# Appendix: Complex bands and reversed length dependence in bond-alternating chains

**Conventions.** The chain has $2n$ sites with one orbital each, all at energy zero. Neighbours $j$ and $j+1$ are joined by $H_{j,j+1}=H_{j+1,j}=-t_1$ for odd $j$ and $-t_2$ for even $j$, with $t_1,t_2>0$. The first and the last bond are therefore both $t_1$. The orbitals are orthonormal, the electrons do not interact, and the repeat cell of two sites has length $a$. The Green function of the isolated chain is $g(E)=(E-H)^{-1}$, and $L=na$ measures the length. Problems 1 to 3 take $t_1\neq t_2$ wherever a gap is used.

## Problem 1. The band structure inside the gap

Find the Bloch wave numbers of the infinite chain for energies in its gap, and the energy at which the waves decay fastest.

**Solution.** Let $\psi_A$ and $\psi_B$ be the amplitudes on the two sites of a cell joined by $t_1$, and let a step of one cell multiply both by $e^{ika}$. The Schrödinger equation gives

$$E\psi_A=-(t_1+t_2e^{-ika})\psi_B,\qquad E\psi_B=-(t_1+t_2e^{ika})\psi_A .$$

Elimination of the amplitudes yields

$$E^2=t_1^2+t_2^2+2t_1t_2\cos ka .$$

For real $k$ the right side runs from $(t_1-t_2)^2$ to $(t_1+t_2)^2$. The gap is thus $|E|<|t_1-t_2|$, with width $2|t_1-t_2|$. Inside it $\cos ka<-1$, which requires a complex wave number $ka=\pi\pm i\kappa a$ with $\kappa>0$. Since $\cos(\pi\pm i\kappa a)=-\cosh\kappa a$,

$$\boxed{\cosh\kappa a=\frac{t_1^2+t_2^2-E^2}{2t_1t_2}}$$

The right side falls as $E^2$ rises, so $\kappa$ is largest at $E=0$. There

$$\cosh\kappa a=\tfrac12\left(\frac{t_1}{t_2}+\frac{t_2}{t_1}\right)\quad\Rightarrow\quad \kappa a=\left|\ln\frac{t_1}{t_2}\right| .$$

An evanescent amplitude $e^{-\kappa L}$ has the square $e^{-\beta L}$ with $\beta=2\kappa$. The expression for $\kappa$ is unchanged when $t_1$ and $t_2$ are exchanged. The infinite chain therefore fixes the rate $\beta$, while the order of the bonds at the ends has yet to enter.

## Problem 2. From one end of the chain to the other

Find $g_{1,2n}(E)$ in the gap, and its value at $E=0$.

**Solution.** The matrix $E-H$ is tridiagonal, with $E$ on the diagonal and $+t_1,+t_2,\dots,+t_1$ beside it. Deleting its last row and first column leaves a triangular matrix whose diagonal holds the $2n-1$ bonds. The cofactor formula for the inverse, with sign $(-1)^{2n+1}=-1$, gives

$$g_{1,2n}(E)=-\frac{t_1^{\,n}t_2^{\,n-1}}{D_n(E)},\qquad D_n=\det(E-H).$$

Let $f_m$ be the determinant for the first $m$ sites, so that $D_n=f_{2n}$. Expansion along the last row gives

$$f_{2n+2}=Ef_{2n+1}-t_1^2f_{2n},\qquad f_{2n+1}=Ef_{2n}-t_2^2f_{2n-1}.$$

With $Ef_{2n-1}=f_{2n}+t_1^2f_{2n-2}$ the odd determinants drop out:

$$D_{n+1}=(E^2-t_1^2-t_2^2)D_n-t_1^2t_2^2D_{n-1},\qquad D_0=1,\quad D_1=E^2-t_1^2 .$$

Put $\theta=\kappa a$ and $D_n=(-t_1t_2)^nd_n$. By Problem 1 the recurrence becomes $d_{n+1}=2\cosh\theta\,d_n-d_{n-1}$. The solution that meets both starting values is

$$d_n=\frac{S_n}{\sinh\theta},\qquad S_n=\sinh[(n+1)\theta]-\frac{t_2}{t_1}\sinh n\theta .$$

Hence, throughout the gap,

$$g_{1,2n}(E)=\frac{(-1)^{n+1}}{t_2}\,\frac{\sinh\theta}{S_n}.$$

At $E=0$ the first expansion reduces to $f_{2n+2}=-t_1^2f_{2n}$, because the term with $f_{2n+1}$ carries the factor $E$. So $D_n(0)=(-1)^nt_1^{2n}$ and

$$\boxed{|g_{1,2n}(0)|=\frac{t_2^{\,n-1}}{t_1^{\,n}}}$$

This last step does not use a gap, so the boxed value also holds for $t_1=t_2$.

Each added cell multiplies the magnitude by $t_2/t_1$. It shrinks with length if the end bonds are the strong ones, and grows if they are the weak ones.

## Problem 3. How growth fits an evanescent wave

Both orders of the bonds have the same $\kappa$. Show which part of $S_n$ produces growth, and what happens to it away from midgap.

**Solution.** With $r=t_2/t_1$, sorting $S_n$ by exponentials gives

$$S_n=\tfrac12\left[(e^{\theta}-r)\,e^{n\theta}+(r-e^{-\theta})\,e^{-n\theta}\right].$$

*Strong end bonds, $r<1$.* Problem 1 gives $\theta\le\ln(1/r)$, hence $e^{-\theta}\ge r$, while $e^\theta>1>r$. The first coefficient is positive and the second is zero or negative. $S_n$ therefore rises with $n$ from $S_0=\sinh\theta>0$, and $|g_{1,2n}|$ falls at every energy in the gap. For long chains it falls as $e^{-\kappa L}$.

*Weak end bonds, $r>1$, at $E=0$.* Now $e^\theta=r$, and the first coefficient vanishes. What remains is $S_n=e^{-n\theta}\sinh\theta$, so $|g_{1,2n}|=e^{+\kappa L}/t_2$. The growth rate is the same $\kappa$ with the opposite sign.

*Weak end bonds, $0<|E|<t_2-t_1$.* Here $\theta<\ln r$, so the first coefficient is negative and the second positive. $S_n$ falls steadily with $n$ and passes through zero once, at

$$n_E=\frac{1}{2\theta}\ln\frac{r-e^{-\theta}}{r-e^{\theta}} .$$

With $n$ treated as continuous, $|g_{1,2n}(E)|$ grows up to $n_E$, where it has a pole, and falls beyond it. For the isolated chain, growth without end thus requires both $t_2>t_1$ and $E=0$.

## Problem 4. The end states behind the growth

For $t_2>t_1$, construct states localised at the two ends and express $|g_{1,2n}(0)|$ through the coupling between them.

**Solution.** Let $q=t_1/t_2<1$. Take a state on the odd sites with amplitudes

$$\psi_{2j+1}=\sqrt{w}\,(-q)^j,\quad j=0,\dots,n-1,\qquad w=\frac{1-q^2}{1-q^{2n}} .$$

The geometric sum $\sum_j q^{2j}=(1-q^{2n})/(1-q^2)$ shows that it is normalised, and $w$ is its weight on site 1. At each even site except the last, $H\psi$ contains $t_1\psi_{2j+1}+t_2\psi_{2j+3}=0$. At the last site one neighbour is missing, and $(H\psi)_{2n}=-t_1\psi_{2n-1}$ is left over.

The mirror image of this state lives on the even sites and has amplitude $\sqrt w$ on site $2n$. The matrix element of $H$ between the two states has the magnitude

$$\tau=\sqrt w\;t_1\;\sqrt w\,q^{\,n-1}=w\,\frac{t_1^{\,n}}{t_2^{\,n-1}} .$$

Comparison with Problem 2 gives

$$|g_{1,2n}(0)|=\frac{w}{\tau}.$$

The end states lie at zero energy apart from their coupling $\tau$. A longer chain couples them more weakly, which brings the pair closer to $E=0$ and raises the Green function there.

## Problem 5. The ceiling set by the contacts

Attach one contact to site 1 and an equal one to site $2n$. Each adds the energy-independent self-energy $-i\Gamma/2$ on its site. Find the transmission at $E=0$ and the largest value of the connected Green function $\mathcal G_{1,2n}$.

**Solution.** For coherent transport the transmission is $T=\Gamma^2|\mathcal G_{1,2n}|^2$. The contacts act on the two end sites alone, so the Dyson equation closes on the $2\times2$ block of these sites:

$$\mathcal G=\left(g^{-1}+\tfrac{i\Gamma}{2}\right)^{-1}.$$

The diagonal elements $g_{11}$ and $g_{2n,2n}$ are determinants of chains with $2n-1$ sites divided by $D_n$. At $E=0$ a determinant with an odd number of sites vanishes, since each expansion step removes two sites and ends at $f_1=E=0$. With $x=g_{1,2n}(0)$,

$$\mathcal G=\begin{pmatrix} i\Gamma/2 & 1/x\\ 1/x & i\Gamma/2\end{pmatrix}^{-1}\quad\Rightarrow\quad \mathcal G_{1,2n}(0)=\frac{x}{1+\Gamma^2x^2/4}.$$

Because $1+\Gamma^2x^2/4\ge\Gamma|x|$,

$$\boxed{|\mathcal G_{1,2n}(0)|\le\frac1\Gamma,\quad\text{with equality at } |g_{1,2n}(0)|=\frac2\Gamma}$$

At equality $T=1$. In terms of Problem 4 this is the point $\tau=w\Gamma/2$.

Now set $e^{u_n}=\Gamma|x|/2$. Then $T=4/(e^{u_n}+e^{-u_n})^2$, or

$$T_n=\operatorname{sech}^2u_n,\qquad u_n=\ln\frac{\Gamma}{2t_1}+(n-1)\ln\frac{t_2}{t_1}.$$

For $|u_n|\gg1$ this becomes $4e^{-2|u_n|}$, which changes by a factor $e^{\pm\beta a}$ per cell with the midgap $\beta$. Let $\Gamma<2t_1$, so that $u_1<0$. Three cases follow:

- $t_1>t_2$: $u_n$ becomes more negative with $n$, and $T_n$ falls from the first cell on.
- $t_1=t_2$: $u_n$ is constant, and $T_n$ is independent of length.
- $t_1<t_2$: $u_n$ rises through zero, and $T_n$ grows up to
$$n^*=1+\frac{\ln(2t_1/\Gamma)}{\ln(t_2/t_1)}$$
and falls beyond it. As $T_n$ is symmetric about $n^*$, the integer nearest to $n^*$ gives the largest transmission.

## Problem 6. Polyynes against cumulenes

Compare three model carbon chains with $2n$ atoms, each described by a single $\pi$ system with one orbital per atom:

- **Polyyne**, $-(\mathrm{C{\equiv}C})_n-$, with triple bonds at both ends: $t_1=t_s$ and $t_2=t_w$.
- **Equalised cumulene**, a row of double bonds with equal hopping: $t_1=t_2=t_e$.
- **Weak-ended cumulene**, a row in which the hopping alternates in the reverse order: $t_1=t_w$ and $t_2=t_s$.

The assumed hoppings are $t_s=$ 3.5 eV, $t_w=$ 2.5 eV and $t_e=$ 3.0 eV. The assumed contact broadening is $\Gamma=$ 1.0 eV, and the assumed cell length is $a=$ 0.26 nm for all three. The Fermi energy lies at $E=0$. Find the decay constant, the transmission against length, and the length at which the weak-ended chain transmits best. Then find where growth stops in the isolated weak-ended chain at $E=$ 0.2 eV.

**Solution.** *Decay constant.* The polyyne and the weak-ended cumulene share the gap $2(t_s-t_w)=$ 2 eV and the midgap constant

$$\beta a=2\ln\frac{t_s}{t_w},$$

which is 0.673 per cell, or $\beta=$ 2.59 nm$^{-1}$. The equalised cumulene has no gap, and its $\beta$ at $E=0$ is zero.

*Transmission.* All three chains satisfy $\Gamma<2t_1$, so the three cases of Problem 5 apply in turn. The formula for $T_n$ gives:

| $n$ | Carbon atoms | Polyyne | Equalised cumulene | Weak-ended cumulene |
|---|---|---|---|---|
| 1 | 2 | 0.0784 | 0.105 | 0.148 |
| 2 | 4 | 0.0408 | 0.105 | 0.270 |
| 4 | 8 | 0.0108 | 0.105 | 0.712 |
| 6 | 12 | 0.00282 | 0.105 | 0.995 |
| 8 | 16 | 7.34 × 10⁻⁴ | 0.105 | 0.600 |

From $n=1$ to $n=8$ the polyyne loses a factor of 107 in transmission. The equalised cumulene keeps its value.

*Best length.* For the weak-ended cumulene $n^*=$ 5.78, and the nearest integer is $n=6$. At this length $|\mathcal G_{1,12}|=$ 0.997$/\Gamma$, just under the ceiling $1/\Gamma$. The next cells lower the transmission again, as the last row of the table shows.

The number of cells $n$, treated as continuous, runs from 1 to 12 in the plot of the transmission $T_n$ at $E=0$, with $t_s=$ 3.5 eV, $t_w=$ 2.5 eV, $t_e=$ 3.0 eV and $\Gamma=$ 1.0 eV held fixed. On the logarithmic scale the polyyne falls almost along a straight line, while the equalised cumulene stays level. The weak-ended cumulene rises to its maximum at $n^*$, marked by the vertical line, and falls beyond it.

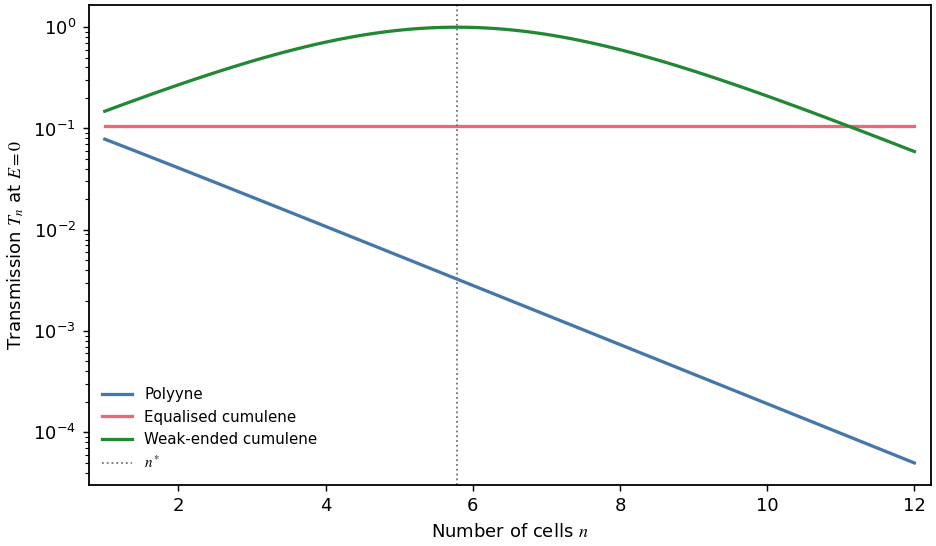

*Away from midgap.* At $E=$ 0.2 eV, Problem 1 gives $\kappa a=$ 0.330 for the weak-ended chain, and Problem 3 gives $n_E=$ 6.49. The end-to-end Green function of the isolated chain grows with length below this value and falls above it.

In these models the sign of the length dependence at midgap is set by the bond at the end of the chain. Strong end bonds give $e^{-\beta L}$ in the limit of small transmission. Weak end bonds give $e^{+\beta L}$ in the same limit, until the contacts stop the growth at $|\mathcal G_{1,2n}|=1/\Gamma$. Equal bonds give no dependence on length.